## Causality of the DCA and CDMFT self-consistency

### Setting, conventions and statement

Take a Hubbard model on a square lattice with unit lattice constant and $\hbar=1$. The one-body part has hopping amplitudes $-t$ between nearest and $-t'$ between next-nearest neighbours, with $t>0$, so that

$$\varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y)-4t'\cos k_x\cos k_y .\tag{1}$$

A lattice of $N$ sites is treated with clusters of $N_c$ sites. Both cluster schemes average a lattice Green function over $M=N/N_c$ momenta $\mathbf q$. Write $\langle X\rangle=M^{-1}\sum_{\mathbf q}X_{\mathbf q}$ for this average.

- **DCA.** For each cluster momentum $\mathbf K$, the vector $\mathbf K+\mathbf q$ runs over the patch around $\mathbf K$. The one-body term is the number $h_{\mathbf q}=\varepsilon_{\mathbf K+\mathbf q}$, and the self-energy is the number $\Sigma(\mathbf K,z)$.
- **CDMFT.** The vector $\mathbf q$ runs over the reduced zone of the superlattice. The one-body term $h_{\mathbf q}$ is the $N_c\times N_c$ Hermitian hopping matrix between cluster sites, and $\Sigma(z)$ is a matrix of the same size.

Both cases are covered by $n\times n$ matrices, with $n=1$ for a DCA patch and $n=N_c$ for CDMFT. For a matrix $X$ define $\operatorname{Im}X=(X-X^\dagger)/(2i)$, which is Hermitian; inequalities between Hermitian matrices refer to their quadratic forms. With the complex frequency $z$ in the upper half-plane, set

$$\zeta(z)=z+\mu-\Sigma(z),\qquad G_{\mathbf q}=(\zeta-h_{\mathbf q})^{-1},\qquad \bar G=\langle G\rangle,\qquad \bar h=\langle h\rangle ,$$

$$\Delta(z)=\zeta(z)-\bar h-\bar G(z)^{-1}.\tag{2}$$

The premises are:

1. $h_{\mathbf q}$ is Hermitian and bounded in $\mathbf q$.
2. $\Sigma(z)$ is the same for all $\mathbf q$ in the average, is analytic for $\operatorname{Im}z>0$, and obeys $\operatorname{Im}\Sigma\le0$ there.
3. $\Sigma(iy)$ stays bounded as $y\to\infty$.

**Result.** $\Delta$ is analytic in the upper half-plane, and

$$\operatorname{Im}\Delta(z)\le0,\qquad \lim_{y\to\infty}iy\,\Delta(iy)=C,\qquad C=\langle(h-\bar h)^2\rangle=\langle h^2\rangle-\bar h^2 .\tag{3}$$

For a DCA patch, $C$ is the variance of $\varepsilon_{\mathbf k}$ in the patch. At real frequency the inequality holds for $\Delta(\omega+i0^+)$ wherever this limit exists.

Two facts about matrices are needed. If $\operatorname{Im}A>0$, then $A$ is invertible, because $Av=0$ gives $v^\dagger(\operatorname{Im}A)v=\operatorname{Im}(v^\dagger Av)=0$ and hence $v=0$. The same holds if $\operatorname{Im}A<0$. For any invertible $A$,

$$\operatorname{Im}A^{-1}=-(A^{-1})^\dagger(\operatorname{Im}A)A^{-1},\tag{4}$$

which follows from $A^{-1}-(A^{-1})^\dagger=(A^{-1})^\dagger(A^\dagger-A)A^{-1}$.

Premise 2 gives $\Gamma\equiv\operatorname{Im}\zeta=\operatorname{Im}z-\operatorname{Im}\Sigma>0$. Since $h_{\mathbf q}$ is Hermitian, $\operatorname{Im}(\zeta-h_{\mathbf q})=\Gamma$ as well, so every $G_{\mathbf q}$ exists.

### First derivation: the variance of the Green function

**Sign.** Equation (4) with $A=\zeta-h_{\mathbf q}$ gives $\operatorname{Im}G_{\mathbf q}=-G_{\mathbf q}^\dagger\Gamma G_{\mathbf q}$. Averaging yields

$$-\operatorname{Im}\bar G=\langle G^\dagger\Gamma G\rangle>0 .$$

Thus $\bar G$ is invertible. Both $\bar G$ and its inverse are analytic in the upper half-plane, and so is $\Delta$.

Now split $G_{\mathbf q}=\bar G+(G_{\mathbf q}-\bar G)$. The cross terms average to zero because $\langle G-\bar G\rangle=0$ and $\Gamma$ does not depend on $\mathbf q$:

$$\langle G^\dagger\Gamma G\rangle=\bar G^\dagger\Gamma\bar G+\langle(G-\bar G)^\dagger\Gamma(G-\bar G)\rangle .$$

Apply (4) to $A=\bar G$ and insert this decomposition:

$$\operatorname{Im}\bar G^{-1}=(\bar G^{-1})^\dagger\langle G^\dagger\Gamma G\rangle\bar G^{-1}
=\Gamma+(\bar G^{-1})^\dagger\langle(G-\bar G)^\dagger\Gamma(G-\bar G)\rangle\bar G^{-1}.$$

Since $\operatorname{Im}\bar h=0$, definition (2) gives $\operatorname{Im}\Delta=\Gamma-\operatorname{Im}\bar G^{-1}$, and therefore

$$-\operatorname{Im}\Delta=(\bar G^{-1})^\dagger\,\langle(G-\bar G)^\dagger\,\Gamma\,(G-\bar G)\rangle\,\bar G^{-1}\ \ge 0 .\tag{5}$$

For a DCA patch this reads

$$-\operatorname{Im}\Delta(\mathbf K,z)=\Gamma\,\frac{\langle|G-\bar G|^2\rangle}{|\bar G|^2}.$$

The right side vanishes at a given $z$ in the upper half-plane if and only if $\varepsilon_{\mathbf k}$ takes one value at all momenta of the patch.

**Tail.** Let $d_{\mathbf q}=h_{\mathbf q}-\bar h$ and $g=(\zeta-\bar h)^{-1}$. The inverse $g$ exists because $\operatorname{Im}(\zeta-\bar h)=\Gamma>0$. From $G_{\mathbf q}^{-1}=g^{-1}-d_{\mathbf q}$ follow the two forms $G_{\mathbf q}=g+g\,d_{\mathbf q}G_{\mathbf q}$ and $G_{\mathbf q}=g+G_{\mathbf q}d_{\mathbf q}\,g$. Insert the second into the first:

$$G_{\mathbf q}=g+g\,d_{\mathbf q}\,g+g\,d_{\mathbf q}G_{\mathbf q}d_{\mathbf q}\,g .$$

The middle term averages to zero. With $T=\langle d\,G\,d\rangle$,

$$\bar G=g+gTg=g(1+Tg).$$

As $\bar G$ and $g$ are invertible, so is $1+Tg$, and

$$\Delta=g^{-1}-\bar G^{-1}=\left[1-(1+Tg)^{-1}\right]g^{-1}=(1+Tg)^{-1}T .\tag{6}$$

Put $z=iy$ and let $y\to\infty$. By premise 3, $\zeta/z\to1$. Because $h_{\mathbf q}$ is bounded, $zG_{\mathbf q}\to1$ uniformly in $\mathbf q$. Hence $zT\to\langle d^2\rangle=C$, while $T\to0$ and $g\to0$. Equation (6) then gives $z\Delta\to C$, which completes the first derivation.

### Second derivation: an explicit bath

**Construction.** Let $M\ge2$; for $M=1$, definition (2) gives $\Delta=0=C$. Collect all momenta of the average in one space $\mathbb C^M\otimes\mathbb C^n$ and define the Hermitian matrix

$$H=\sum_{\mathbf q}|\mathbf q\rangle\langle\mathbf q|\otimes h_{\mathbf q}.$$

The uniform vector $|u\rangle=M^{-1/2}\sum_{\mathbf q}|\mathbf q\rangle$ turns the average into a diagonal block of a resolvent:

$$\bar G=U^\dagger\,(1\otimes\zeta-H)^{-1}\,U,\qquad U=|u\rangle\otimes1 .$$

Complete $|u\rangle$ to an orthonormal basis with vectors $|w_1\rangle,\dots,|w_{M-1}\rangle$. Let $W$ be the $nM\times n(M-1)$ matrix whose column blocks are $|w_j\rangle\otimes1$. Then $U^\dagger W=0$ and $UU^\dagger+WW^\dagger=1$. In this basis the blocks of $H$ are

$$U^\dagger HU=\bar h,\qquad V=W^\dagger HU,\qquad B=W^\dagger HW=B^\dagger .$$

The matrix $1\otimes\zeta$ has no block that connects $U$ to $W$, because $\zeta$ is the same for all $\mathbf q$ and $\langle u|w_j\rangle=0$. On the complement it acts as $1\otimes\zeta$ with $M-1$ copies of $\zeta$.

**Elimination.** The imaginary part of $1\otimes\zeta-B$ is $1\otimes\Gamma>0$, so its inverse $R=(1\otimes\zeta-B)^{-1}$ exists. The Schur complement formula for the inverse of a block matrix gives

$$\bar G^{-1}=\zeta-\bar h-V^\dagger RV .$$

Comparison with (2) identifies the hybridisation function:

$$\Delta(z)=V^\dagger\left[1\otimes\zeta(z)-B\right]^{-1}V .\tag{7}$$

The cluster orbitals are thus coupled by the amplitudes $V$ to $n(M-1)$ bath orbitals with the Hermitian one-body matrix $B$, and each group of $n$ bath orbitals carries the self-energy $\Sigma(z)$.

**Sign and tail.** $R$ is analytic in the upper half-plane, and so is $\Delta$. Equation (4) applied to $A=1\otimes\zeta-B$ gives

$$\operatorname{Im}\Delta=-V^\dagger R^\dagger(1\otimes\Gamma)RV\le0 .$$

For $z=iy$ and $y\to\infty$, premise 3 gives $zR\to1$, so

$$z\Delta\to V^\dagger V=U^\dagger H(1-UU^\dagger)HU=\langle h^2\rangle-\bar h^2=C .$$

This is (3) again, now with $C$ as the sum of squared bath couplings.

### What each route assumes

Both routes use premises 1 and 2 for the sign and add premise 3 for the tail. Neither uses the form of the interaction, the filling or the shape of the patches.

**The first route** treats the average as a linear operation with non-negative weights of sum one. It therefore covers a finite momentum sum and the integral of the limit $N\to\infty$ alike. The independence of $\Sigma$ from $\mathbf q$ enters where the cross terms vanish, since $\Gamma$ must be a common factor.

**The second route** assumes a finite $M$ with equal weights, so that $|u\rangle$ is a normalised vector in a finite space. The limit $M\to\infty$ needs one more step:

- At fixed $z$ in the upper half-plane, the momentum sum for $\bar G$ converges to its integral, which is invertible. Hence $\Delta$ converges, and the inequality survives the limit.
- The norms of $V$ and $B$ are bounded by that of $h_{\mathbf q}$ for all $M$. The approach of $z\Delta$ to $C$ is therefore uniform in $M$, and the tail survives as well.

The independence of $\Sigma$ from $\mathbf q$ enters where $\zeta$ has no block between $U$ and $W$. A self-energy that varied with $\mathbf q$ inside the patch could add a non-Hermitian part to the couplings, and the step to the sign of $\operatorname{Im}\Delta$ would no longer follow.

**Closing the loop.** The bare propagator of the cluster problem obeys

$$\mathcal G_0^{-1}=\bar G^{-1}+\Sigma=z+\mu-\bar h-\Delta,\qquad \operatorname{Im}\mathcal G_0^{-1}\ge\operatorname{Im}z>0 .$$

If the cluster solver returns a self-energy that satisfies premises 2 and 3 for every such input, induction carries (3) through all iterations.

### Eight patches

For $N_c=8$ take the cluster momenta $(0,0)$, $(\pi,\pi)$, $(\pi,0)$, $(0,\pi)$ and $(\pm\pi/2,\pm\pi/2)$. Each patch is the diamond $|q_x|+|q_y|\le\pi/2$ around its $\mathbf K$. The substitution $q_x=a+b$, $q_y=a-b$ maps it to the square $|a|,|b|\le\pi/4$, so that for $N\to\infty$

$$\langle X\rangle=\frac{4}{\pi^2}\int_{-\pi/4}^{\pi/4}\!\!da\int_{-\pi/4}^{\pi/4}\!\!db\;X(a,b).$$

Insertion into (1) gives the energies

$$\begin{aligned}
(0,0):&\quad -4t\cos a\cos b-2t'(\cos2a+\cos2b),\\
(\pi,\pi):&\quad +4t\cos a\cos b-2t'(\cos2a+\cos2b),\\
(\pi,0):&\quad -4t\sin a\sin b+2t'(\cos2a+\cos2b),\\
(\tfrac{\pi}{2},\tfrac{\pi}{2}):&\quad +4t\sin a\cos b+2t'(\cos2a-\cos2b).
\end{aligned}$$

The remaining patches follow by lattice symmetry. The averages needed are

$$\langle\cos a\rangle=\frac{2\sqrt2}{\pi},\quad \langle\cos2a\rangle=\frac2\pi,\quad \langle\cos^22a\rangle=\frac12,\quad \langle\cos^2a\rangle=\frac12+\frac1\pi,\quad \langle\cos a\cos2a\rangle=\frac{4\sqrt2}{3\pi}.$$

The patch means are $\mp32t/\pi^2-8t'/\pi$ for $(0,0)$ and $(\pi,\pi)$, $8t'/\pi$ for $(\pi,0)$, and zero for $(\pi/2,\pi/2)$. With $v=4t'^2(1-8/\pi^2)$ the variances are

$$\begin{aligned}
C_{(0,0),(\pi,\pi)}&=16t^2\left[\left(\tfrac12+\tfrac1\pi\right)^2-\tfrac{64}{\pi^4}\right]\pm16\,tt'\,\tfrac{32}{\pi^2}\left(\tfrac13-\tfrac1\pi\right)+v,\\
C_{(\pi,0)}&=4t^2\left(1-\tfrac2\pi\right)^2+v,\\
C_{(\pi/2,\pi/2)}&=4t^2\left(1-\tfrac4{\pi^2}\right)+v .
\end{aligned}$$

The upper sign belongs to $(0,0)$. At $t'/t=$ −0.15 these formulas give:

| Patch | Number of patches | $\bar\varepsilon_{\mathbf K}/t$ | $C_{\mathbf K}/t^2$ |
|---|---|---|---|
| $(0,0)$ | 1 | −2.86 | 0.102 |
| $(\pi,\pi)$ | 1 | 3.62 | 0.336 |
| $(\pi,0)$, $(0,\pi)$ | 2 | −0.382 | 0.545 |
| $(\pm\pi/2,\pm\pi/2)$ | 4 | 0 | 2.40 |

The variance increases from the top row to the bottom row. The sum over patches obeys

$$\frac18\sum_{\mathbf K}\left(C_{\mathbf K}+\bar\varepsilon_{\mathbf K}^2\right)=4t^2+4t'^2,$$

since both sides are the average of $\varepsilon_{\mathbf k}^2$ over the whole zone.

By the Nevanlinna representation theorem, analyticity together with (3) implies

$$\Delta(\mathbf K,z)=\int\frac{d\rho_{\mathbf K}(x)}{z-x},\qquad \int d\rho_{\mathbf K}(x)=C_{\mathbf K},$$

with a non-negative measure $\rho_{\mathbf K}$. The last column of the table is therefore the total hybridisation weight of each patch, whatever self-energy obeys the premises.

As a check of the sign, take the $(\pi,0)$ patch of a finite lattice with the $M=9^2$ momenta $a=\pi l/18$, $b=\pi l'/18$, where $l$ and $l'$ are the integers from $-4$ to $4$. At one real frequency use the assumed values $\omega+\mu-\operatorname{Re}\Sigma=$ −0.4 $t$ and $-\operatorname{Im}\Sigma=$ 0.5 $t$. Definition (2) gives $-\operatorname{Im}\Delta=$ 0.384 $t$, and the variance formula (5) gives 0.384 $t$.

The sign step of the first derivation, which ends in (5), is illustrated by $-\operatorname{Im}\Delta$ of this $(\pi,0)$ patch as a function of $\omega+\mu-\operatorname{Re}\Sigma$, on the same finite lattice with $t'/t=$ −0.15 and with $-\operatorname{Im}\Sigma$ held at 0.5 $t$, 1 $t$ and 2 $t$. All three curves stay above zero over the whole range shown. A larger $-\operatorname{Im}\Sigma$ lowers the maximum and broadens the curve, but does not change the sign.

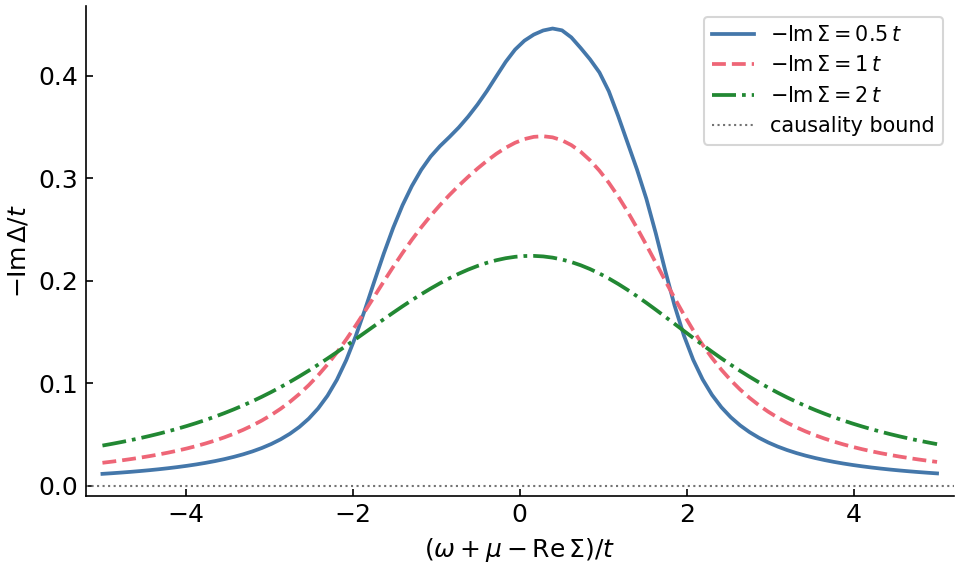

